\section{Spare-row and spare-column allocation}

A repair replaces whole lines of a memory array. A spare row removes every fault in one row, and a spare column removes every fault in one column. Each fault therefore poses a choice between two lines, and the choices are coupled by the two spare budgets. This section proves that the resulting decision problem is NP-complete when the budgets are part of the input, and that a search over the remaining faults decides it with a number of leaves bounded by the budgets alone.

\subsection{Premises and statement of the problem}

The model rests on four premises.
\begin{enumerate}
\item The test has located all faults. The fault map is a finite set $F$ of pairs $(i,j)$, where $i$ is a row address and $j$ a column address.
\item The spares form a shared pool: any spare row can replace any row of the bank over its full width, and any spare column can replace any column over its full height.
\item Spare lines, including their crossings, are free of faults.
\item There are $R$ spare rows and $C$ spare columns, with $R,C\ge 0$ integers.
\end{enumerate}

A repair is a pair $(A,B)$ of a set $A$ of replaced rows and a set $B$ of replaced columns. By premises 2 to 4 it succeeds if and only if
\begin{equation}
|A|\le R,\qquad |B|\le C,\qquad
i\in A\ \text{ or }\ j\in B\quad\text{for every }(i,j)\in F .
\label{eq:repair}
\end{equation}
The problem \textsc{Spare Allocation} takes $F$, $R$ and $C$ as input and asks whether a pair satisfying \eqref{eq:repair} exists. The map is given as a list of its faults, and the array dimensions may vary from instance to instance. If the answer is yes, the map is called repairable with $(R,C)$.

The problem \textsc{Clique} takes a finite simple undirected graph $G=(V,E)$ with $V\neq\emptyset$ and an integer $k\ge1$. It asks whether $V$ contains $k$ vertices that are pairwise joined by edges. By Karp's theorem \textsc{Clique} is NP-complete. This theorem is the external input of the proof.

\subsection{Membership in NP}

Let $(A,B)$ satisfy \eqref{eq:repair}. Lines without faults can be dropped from $A$ and $B$ without violating any condition. What remains is at most $|F|$ rows and at most $|F|$ columns, so the pair can be written down in length polynomial in the input. Checking it requires two counts and one look-up per fault, which takes polynomial time. Hence \textsc{Spare Allocation} is in NP.

\subsection{Reduction from Clique}

Let $(G,k)$ be an instance of \textsc{Clique} with $m=|E|$ edges. Two simple cases are treated first.
\begin{itemize}
\item If $k=1$, any vertex is a clique of the required size. The instance is mapped to $F=\emptyset$, $R=C=0$, which is repairable.
\item If $k\ge2$ and $m<k(k-1)/2$, the graph has too few edges for a clique of size $k$. The instance is mapped to a single fault with $R=C=0$, which is not repairable.
\end{itemize}

In the remaining case $k\ge2$ and $m\ge k(k-1)/2$. Construct an array with one row for each edge and one column for each vertex, and place a fault where an edge meets one of its endpoints:
\begin{equation}
F=\{(e,v): e\in E,\ v\in e\},\qquad
C=k,\qquad R=m-\frac{k(k-1)}{2}.
\label{eq:reduction}
\end{equation}
Each row contains two faults, so $|F|=2m$, and the construction takes polynomial time. A row that is not replaced is free of faults after repair if and only if the columns of both its endpoints are replaced. The following two arguments show that $G$ has a clique of size $k$ if and only if $F$ is repairable with $(R,C)$.

\paragraph{A clique gives a repair.}
Let $K\subseteq V$ be a clique with $|K|=k$. Replace the $k$ columns belonging to $K$. The $k(k-1)/2$ edges inside $K$ have both endpoints in $K$, so their rows are now free of faults. Replace all other rows. Their number is $m-k(k-1)/2=R$. Both budgets are respected and every fault is removed.

\paragraph{A repair gives a clique.}
Let $(A,B)$ satisfy \eqref{eq:repair} for the data \eqref{eq:reduction}, and put $s=|B|$, so $s\le k$. At least
\begin{equation}
m-R=\frac{k(k-1)}{2}
\end{equation}
rows are not replaced. Each of them is an edge with both endpoints in $B$. A simple graph has at most $s(s-1)/2$ edges among $s$ vertices. Therefore
\begin{equation}
\frac{k(k-1)}{2}\le\frac{s(s-1)}{2}.
\label{eq:pairs}
\end{equation}
The difference of the two sides factorises:
\begin{equation}
\frac{k(k-1)}{2}-\frac{s(s-1)}{2}=\frac{(k-s)(k+s-1)}{2}.
\label{eq:factor}
\end{equation}
Since $k\ge2$ and $s\ge0$, the factor $k+s-1$ is positive. Inequality \eqref{eq:pairs} then requires $k-s\le0$. Together with $s\le k$ this gives $s=k$. Thus $B$ has $k$ vertices and at least $k(k-1)/2$ edges among them, which is the number of all pairs. Every pair in $B$ is joined, and $B$ is a clique of size $k$.

The reduction is correct in all cases. With membership in NP it proves that \textsc{Spare Allocation} is NP-complete.

\paragraph{Check on two small graphs.}
Take four vertices, the edges $12,13,14,23,24$, and $k=3$. Then $m=5$, $C=3$ and $R=2$. With rows in the order of the edges, the fault map is
\begin{equation}
M_1=\begin{pmatrix}
1&1&0&0\\
1&0&1&0\\
1&0&0&1\\
0&1&1&0\\
0&1&0&1
\end{pmatrix}.
\end{equation}
Replacing a further column never increases the number of rows still needed, so it suffices to consider repairs that use all three spare columns. One column then stays in place, and the rows to be replaced are those with a fault in it. The four columns contain $3,3,2,2$ faults. Leaving column 4 in place requires two spare rows, which equals $R$. The map is repairable, and the replaced columns $1,2,3$ form a triangle in the graph.

For the cycle with edges $12,23,34,14$ and the same $k$, one has $m=4$, $C=3$ and $R=1$. Each column contains two faults, so two spare rows are needed whichever column stays in place. The map is not repairable, in agreement with the absence of a triangle in the cycle.

\subsection{Branching on the remaining faults}

The following search decides the problem. Its state is $(F',r,c)$: the remaining faults, the unused spare rows and the unused spare columns. It starts from $(F,R,C)$.
\begin{enumerate}
\item If $F'=\emptyset$, the state is a leaf with answer yes.
\item If $F'\ne\emptyset$ and $r=c=0$, the state is a leaf with answer no.
\item Otherwise select a fault $(i,j)\in F'$. If $r>0$, create a child in which row $i$ is replaced and $r$ is lowered by one. If $c>0$, create a child in which column $j$ is replaced and $c$ is lowered by one.
\end{enumerate}
The map is declared repairable if and only if some leaf answers yes.

\paragraph{Correctness.}
The proof is by induction on $r+c$. For $r+c=0$, rules 1 and 2 give the right answer, because without spares a map is repairable if and only if it is empty. Let $r+c>0$. If $F'=\emptyset$, rule 1 is right. Otherwise any repair of $F'$ must replace row $i$ or column $j$ of the selected fault. In the first case $r>0$, and the other lines of the repair solve the row child. In the second case $c>0$, and the other lines solve the column child. Conversely, a repair of a child together with the line replaced on the way to it is a repair of $F'$ within $(r,c)$. So $F'$ is repairable if and only if at least one child is, and the children are decided correctly by the induction hypothesis.

\paragraph{Number of leaves.}
Each step spends one spare, so no path has more than $R+C$ steps. Each state has at most two children. A binary tree of this depth has at most $2^{R+C}$ leaves.

Keeping the two budgets apart gives a sharper bound. Let $L(r,c)$ be the largest number of leaves below a state with budgets $r$ and $c$. If one budget is zero, each state has at most one child, hence
\begin{equation}
L(r,0)=L(0,c)=1.
\end{equation}
For $r,c\ge1$, rule 3 gives
\begin{equation}
L(r,c)\le L(r-1,c)+L(r,c-1).
\label{eq:rec}
\end{equation}
The binomial coefficient $\binom{r+c}{r}$ has the same boundary values and satisfies \eqref{eq:rec} with equality, by Pascal's rule. Induction on $r+c$ yields
\begin{equation}
L(R,C)\le\binom{R+C}{R}\le 2^{R+C}.
\label{eq:leaves}
\end{equation}
The second inequality holds because the binomial coefficient is one of the non-negative terms in the expansion of $(1+1)^{R+C}$.

The first bound in \eqref{eq:leaves} is attained. Take $R+C+1$ faults, no two of which share a row or a column. Each replacement then removes one fault, so at least one fault remains until both budgets are spent. Every sequence of $R$ row steps and $C$ column steps leads to its own leaf, and there are $\binom{R+C}{R}$ such sequences.

\paragraph{Number of states.}
A state reached by $a$ row steps and $b$ column steps is identified by the order of these steps. There are at most $\binom{a+b}{a}$ such states, with $0\le a\le R$ and $0\le b\le C$. The identity $\sum_{b=0}^{C}\binom{a+b}{a}=\binom{a+C+1}{a+1}$, which follows from repeated use of Pascal's rule, gives for the total number $N$ of states
\begin{equation}
N\le\sum_{a=0}^{R}\sum_{b=0}^{C}\binom{a+b}{a}
=\sum_{a=0}^{R}\binom{a+C+1}{a+1}
=\binom{R+C+2}{R+1}-1 .
\label{eq:nodes}
\end{equation}
In the last step the same identity is applied to the sum over $a$, whose missing first term $\binom{C}{0}=1$ is subtracted.

\subsection{Forced replacements and total work}

The length of the fault list can also be bounded by the budgets before the search begins. Suppose a row contains more than $c$ remaining faults. If it were not replaced, each of its faults would need its own spare column, and more than $c$ columns would be needed. The row must therefore be replaced. In the same way, a column with more than $r$ remaining faults must be replaced. Apply these rules, with budgets updated after every replacement, until neither applies. If a forced replacement finds no spare of its kind, the map is not repairable. Every replacement removes at least one fault, so at most $|F|$ replacements occur, and this stage takes polynomial time.

Afterwards every row has at most $c$ faults and every column at most $r$. A repair with at most $r$ rows and $c$ columns then removes at most $rc+cr$ faults. Hence
\begin{equation}
|F'|\le 2rc\le 2RC
\label{eq:kernel}
\end{equation}
is necessary for repair, and a map that violates $|F'|\le2rc$ is rejected without search.

Let $M$ be the number of faults passed to the search. A child is formed by one scan of its parent's list, which has at most $M$ entries. Counting one further operation for handling the state itself, the search takes at most
\begin{equation}
W=(M+1)\left[\binom{R+C+2}{R+1}-1\right]
\label{eq:work}
\end{equation}
list operations, with $M\le2RC$. For fixed $R$ and $C$ this is a constant independent of the array size, and the whole procedure runs in polynomial time. There is no conflict with NP-completeness: in \eqref{eq:reduction} the budgets grow with the graph, and the bound \eqref{eq:work} grows with them. NP-completeness is a property of the family of instances in which $R$ and $C$ are inputs.

\subsection{Illustration: a shared pool in a DRAM bank}

Consider a DRAM bank with a shared pool of $R=$ 16 spare rows and $C=$ 16 spare columns. Let the given fault map consist of 10 clusters. In each cluster, 3 rows and 4 columns cross, and all their crossings are faulty. No two clusters share a row or a column. The map has $M=$ 120 faults.

The preliminary tests leave the map undecided. Each affected row has 4 faults, which does not exceed $C$, and each affected column has 3 faults, which does not exceed $R$, so no replacement is forced. The number of faults is below the limit $2RC=$ 512 of \eqref{eq:kernel}.

The cluster structure allows the answer to be found by hand. If some row and some column of a cluster both stay in place, the fault at their crossing remains. A repair must therefore replace all rows or all columns of each cluster. The spare rows suffice for $\lfloor R/a\rfloor=$ 5 clusters, where $a$ now denotes the number of rows per cluster, and the spare columns suffice for $\lfloor C/b\rfloor=$ 4 clusters, where $b$ is the number of columns per cluster. Together they repair at most 9 clusters. The map with 10 clusters is not repairable, whereas the map with one cluster fewer is.

The total number of spares does not reveal this. Replacing the rows of every cluster would take 30 lines, which is less than the 32 spares in the pool. The repair fails because these lines are all rows, and the row budget is exceeded.

A search that does not use the cluster structure reaches the same answer within the derived bounds. The bound $2^{R+C}$ allows 4.29496730 × 10⁹ leaves. The sharper bound \eqref{eq:leaves} allows 601080390, smaller by a factor of 7.15. By \eqref{eq:nodes} the tree has at most 2.33360622 × 10⁹ states. With an assumed time of 1 ns per list operation, \eqref{eq:work} bounds the search time of this model by 282 s, to three figures. This bound depends on the two budgets, the number of faults and the assumed operation time, but not on the number of rows and columns in the bank.

The sharper leaf bound peaks when the pool is divided equally between rows and columns and falls to 1 when all spares are of one kind, whereas $2^{R+C}$ is the same for every division. Both bounds of \eqref{eq:leaves} are plotted against the number $R$ of spare rows, with the total held fixed at $R+C=$ 32. Only integer values of $R$ are meaningful, and the binomial coefficients at these values are joined by a smooth curve.

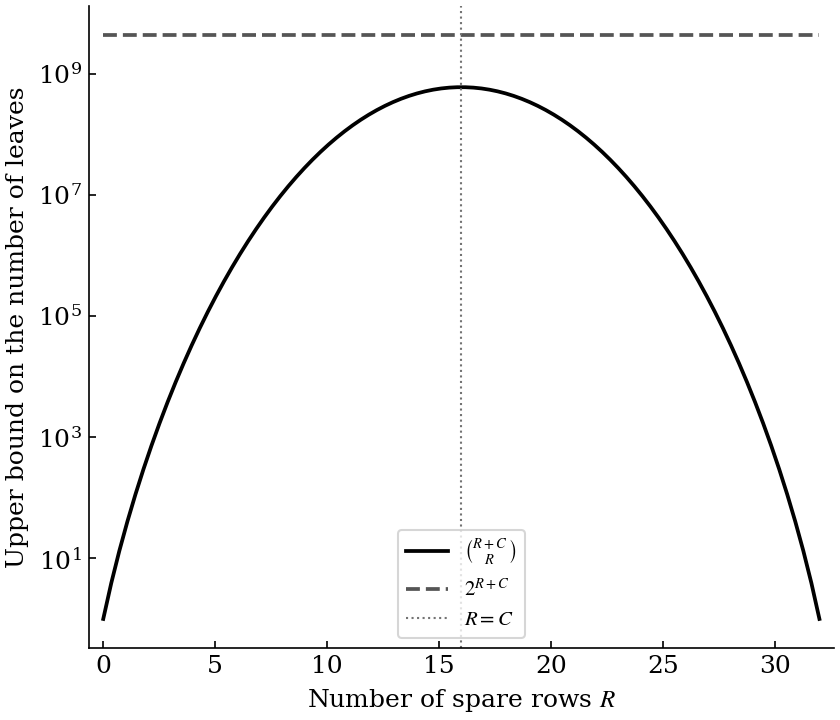

